\section{Solubility of silica in alkaline baths}

The solubility $S$ of silica is the total concentration of dissolved silicon in a liquid that is in equilibrium with solid $\mathrm{SiO_2}$. We derive its dependence on pH from a model with three dissolved species and apply it to quartz in potassium hydroxide.

\subsection*{The three-species model}

Temperature and pressure are fixed. The silica is pure, is present in excess and is the sole solid phase. The solutes are ideal, water has unit activity, and the cation of the base forms no complexes. Concentrations are measured in units of $c^\circ=1$~mol/L, so that they and the equilibrium constants are pure numbers. We write $h=[\mathrm{H^+}]$, $\mathrm{pH}=-\log h$ and $\mathrm{p}K=-\log K$, with $\log$ to base 10.

Dissolved silicon is taken to consist of the monomer $\mathrm{Si(OH)_4}$ and the two anions formed from it by the loss of one and two protons. Let $c_n$ be the concentration of the species of charge $-n$. The reactions and their laws of mass action are
\begin{align}
\mathrm{SiO_2(s)+2\,H_2O} &\rightleftharpoons \mathrm{Si(OH)_4}, & c_0&=S_0, \\
\mathrm{Si(OH)_4} &\rightleftharpoons \mathrm{SiO(OH)_3^-+H^+}, & c_1h&=K_1c_0, \\
\mathrm{SiO(OH)_3^-} &\rightleftharpoons \mathrm{SiO_2(OH)_2^{2-}+H^+}, & c_2h&=K_2c_1 .
\end{align}
Because the solid and water have unit activity, the first equilibrium fixes the neutral species at the value $S_0$ at every pH. The other two give $c_1=S_0K_1/h$ and $c_2=S_0K_1K_2/h^2$, and the sum is
\begin{equation}\label{eq:sil-S}
S=c_0+c_1+c_2=S_0\left(1+\frac{K_1}{h}+\frac{K_1K_2}{h^2}\right).
\end{equation}
The solid enters through $S_0$, whereas $K_1$ and $K_2$ belong to reactions within the liquid. Replacing one form of silica by another therefore shifts the curve of $\log S$ against pH vertically and preserves its shape.

\subsection*{Slope and curvature}

Let $f_n=c_n/S$ be the fraction of the silicon in species $n$. Since $c_n\propto h^{-n}$, we have $dc_n/d\,\mathrm{pH}=n\,c_n\ln 10$, and hence
\begin{equation}\label{eq:sil-slope}
\frac{d\log S}{d\,\mathrm{pH}}=\sum_n nf_n\equiv\bar n
=\frac{K_1h+2K_1K_2}{h^2+K_1h+K_1K_2}.
\end{equation}
The slope is the mean number of protons lost per dissolved silicon atom. It tends to 0 as $h\to\infty$ and to 2 as $h\to0$. Differentiating again, with $df_n/d\,\mathrm{pH}=(n-\bar n)f_n\ln10$, gives
\begin{equation}\label{eq:sil-curv}
\frac{d\bar n}{d\,\mathrm{pH}}=\ln 10\,\sum_n(n-\bar n)^2f_n>0 .
\end{equation}
Thus $\log S$ is convex, and its slope rises monotonically between the two limits.

To examine the intermediate range, define
\begin{equation}
q=\sqrt{K_1/K_2},\qquad u=(\mathrm{pH}-\mathrm{pH_m})\ln10,\qquad
\mathrm{pH_m}=\tfrac12(\mathrm{p}K_1+\mathrm{p}K_2).
\end{equation}
Then $K_1/h=qe^u$ and $K_1K_2/h^2=e^{2u}$, so that
\begin{equation}\label{eq:sil-sym}
S=S_0e^u(q+2\cosh u),\qquad \bar n=1+\frac{2\sinh u}{q+2\cosh u}.
\end{equation}
The slope equals 1 at $\mathrm{pH_m}$ for any $q$. We say that it has a plateau there if $d\bar n/du$ has a local minimum. From
\begin{equation}
\frac{d\bar n}{du}=\frac{2q\cosh u+4}{(q+2\cosh u)^2}
=\frac{2}{q+2}+\frac{q-4}{(q+2)^2}\,u^2+O(u^4)
\end{equation}
it follows that there is a plateau for $q>4$, that is $K_1>16K_2$, and none for $q<4$. By Eq.~\eqref{eq:sil-sym}, $|\bar n-1|\le 2|\sinh u|/q$, so the slope tends to 1 over any fixed interval of $u$ as $q\to\infty$.

For $K_1\gg K_2$, each term of Eq.~\eqref{eq:sil-S} dominates in turn:
\begin{equation}\label{eq:sil-lines}
\log\frac{S}{S_0}\simeq
\begin{cases}
0, & h\gg K_1,\\
\mathrm{pH}-\mathrm{p}K_1, & K_1\gg h\gg K_2,\\
2\,\mathrm{pH}-\mathrm{p}K_1-\mathrm{p}K_2, & K_2\gg h .
\end{cases}
\end{equation}
These lines of slope 0, 1 and 2 meet at $\mathrm{pH}=\mathrm{p}K_1$ and $\mathrm{pH}=\mathrm{p}K_2$. Setting $h=K_1$ or $h=K_2$ in Eq.~\eqref{eq:sil-S} shows that the curve passes above each corner by $\log(2+K_2/K_1)$.

\subsection*{Comparison with an arbitrary set of species}

Keep the premises on the solid and the solution, but admit any finite set of species. Species $j$ contains $m_j$ silicon atoms, has charge $-n_j$, and forms from the solid and water with the release of $n_j$ protons and with equilibrium constant $\beta_j$. Mass action gives its concentration as $\beta_jh^{-n_j}$, whence
\begin{equation}\label{eq:sil-gen}
S=\sum_j m_j\beta_jh^{-n_j},\qquad
\frac{d\log S}{d\,\mathrm{pH}}=\sum_j n_jf_j,\qquad
f_j=\frac{m_j\beta_jh^{-n_j}}{S}.
\end{equation}
The differentiation that led to Eq.~\eqref{eq:sil-curv} carries over, and the slope rises from the smallest $n_j$ to the largest. Equation~\eqref{eq:sil-S} is the case $m_j=1$, $n_j=0,1,2$, with $\beta_j=S_0$, $S_0K_1$, $S_0K_1K_2$. Convexity and the interpretation of the slope as a silicon-weighted mean of $n_j$ are thus general. The limiting slope 2 follows from the premise that the highest charge is $-2$; a further species of charge $-3$, monomeric or not, would make it 3.

With two species $a$ and $b$, the variance in Eq.~\eqref{eq:sil-curv} is $(n_a-n_b)^2f_a(1-f_a)$. Since $f_a$ is monotonic in pH, this has a single maximum and no local minimum, and there is no intermediate plateau. Three species are therefore the fewest that produce the three regimes of Eq.~\eqref{eq:sil-lines}.

\subsection*{Quartz in KOH at pH 13}

To represent quartz in aqueous KOH we assume the model parameters $S_0=0.0001$, $\mathrm{p}K_1=9.8$ and $\mathrm{p}K_2=13.2$, and we assume $\mathrm{p}K_w=14$ for the ionic product of water, $K_w=h[\mathrm{OH^-}]$. The numbers that follow are results of this ideal-solution model. Here $q=50.1$, so a plateau exists. At its centre, $\mathrm{pH_m}=11.5$, the slope changes by $0.088$ per pH unit. Equations~\eqref{eq:sil-S} and \eqref{eq:sil-slope} give the following values.

\begin{center}
\begin{tabular}{cccccc}
\hline
pH & $S$ (mmol/L) & $f_0$ & $f_1$ & $f_2$ & slope $\bar n$\\
\hline
$8.0$ & $0.102$ & $0.984$ & $0.016$ & $0$ & $0.016$\\
$9.8$ & $0.200$ & $0.500$ & $0.500$ & $0$ & $0.500$\\
$11.5$ & $5.21$ & $0.019$ & $0.962$ & $0.019$ & $1.000$\\
$13.0$ & $259$ & $0$ & $0.613$ & $0.387$ & $1.386$\\
\hline
\end{tabular}
\end{center}

At an equilibrium pH of 13 the solubility is $0.259$~mol/L, which is $2590$ times that of the neutral species. The bath lies in the crossover between slopes 1 and 2: the second and third lines of Eq.~\eqref{eq:sil-lines}, taken separately, underestimate $S$ by factors of $1.63$ and $2.59$.

The solubility curve steepens in two stages, near $\mathrm{p}K_1=9.8$ and $\mathrm{p}K_2=13.2$, where it rounds the corners formed by the three lines of Eq.~\eqref{eq:sil-lines}. The figure compares these lines with the full ideal-solution result, Eq.~\eqref{eq:sil-S}, on a logarithmic scale for $S_0=0.0001$. The curve follows the line of slope 1 closely around $\mathrm{pH_m}=11.5$ and lies farthest above the lines at the corners, by a factor of $2.0$.

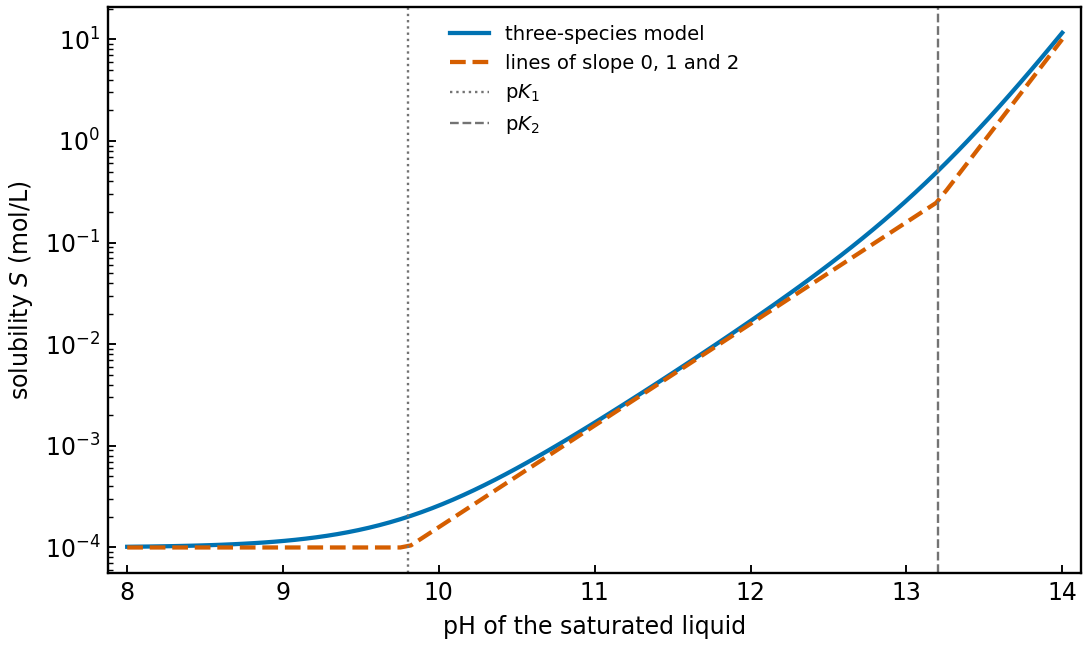

\subsection*{The closed bath}

The pH in Eq.~\eqref{eq:sil-S} is that of the saturated liquid. In a closed bath of constant volume, containing fully dissociated KOH at total concentration $C$, it is fixed by electroneutrality:
\begin{equation}\label{eq:sil-charge}
C+h=\frac{K_w}{h}+c_1+2c_2=\frac{K_w}{h}+\bar nS .
\end{equation}
Saturation at pH 13 thus requires $0.458$~mol/L of KOH, whereas a silicon-free bath of the same pH contains $0.100$~mol/L.

To find the final state for a given $C$, put $b=[\mathrm{OH^-}]=K_w/h$. Equation~\eqref{eq:sil-charge} becomes
\begin{equation}
C+h=(1+A)b+Bb^2,\qquad A=\frac{S_0K_1}{K_w},\qquad B=\frac{2S_0K_1K_2}{K_w^2}.
\end{equation}
Dropping $h$ beside $C$ leaves a quadratic, whose positive root gives
\begin{equation}\label{eq:sil-b}
b=\frac{2C}{1+A+\sqrt{(1+A)^2+4BC}},\qquad S=S_0+Ab+\tfrac12Bb^2 .
\end{equation}
This root is an increasing, concave function of $C$ that vanishes at $C=0$. Restoring $h$ therefore raises $b$ by a fraction smaller than $K_w/(bC)$.

In the model, $A=1.58$ and $B=20$. For the bath prepared at pH 13, Eq.~\eqref{eq:sil-b} gives $b=0.0312$, with a relative error below $3.2 \times 10^{-12}$. The pH falls to $12.49$, and dissolution stops at $0.0592$~mol/L of silicon, lower by a factor of $4.37$ than the solubility at a maintained pH of 13.

The dissolved amount fixes the depth etched. We give the solid the compiled lattice constants of $\alpha$-quartz at 298~K, $a_{\mathrm q}=4.9137$~\AA\ and $c_{\mathrm q}=5.4047$~\AA\ (Sutter 2016), with an assumed hexagonal cell of $\nu=3$ formula units. With $N_A$ the Avogadro constant, the molar density $\rho$ of silicon in the solid and the recession $d$ of a flat face under an initially silicon-free liquid layer of thickness $L$ are
\begin{equation}
\rho=\frac{2\nu}{\sqrt3\,N_Aa_{\mathrm q}^2c_{\mathrm q}},\qquad d=\frac{Lc^\circ S}{\rho}.
\end{equation}
This gives $\rho=44.1$~mol/L. A layer with $L=0.1$~mm is saturated after removing $134$~nm of the model quartz if the bath is closed, and after removing $587$~nm if KOH is added to maintain pH 13.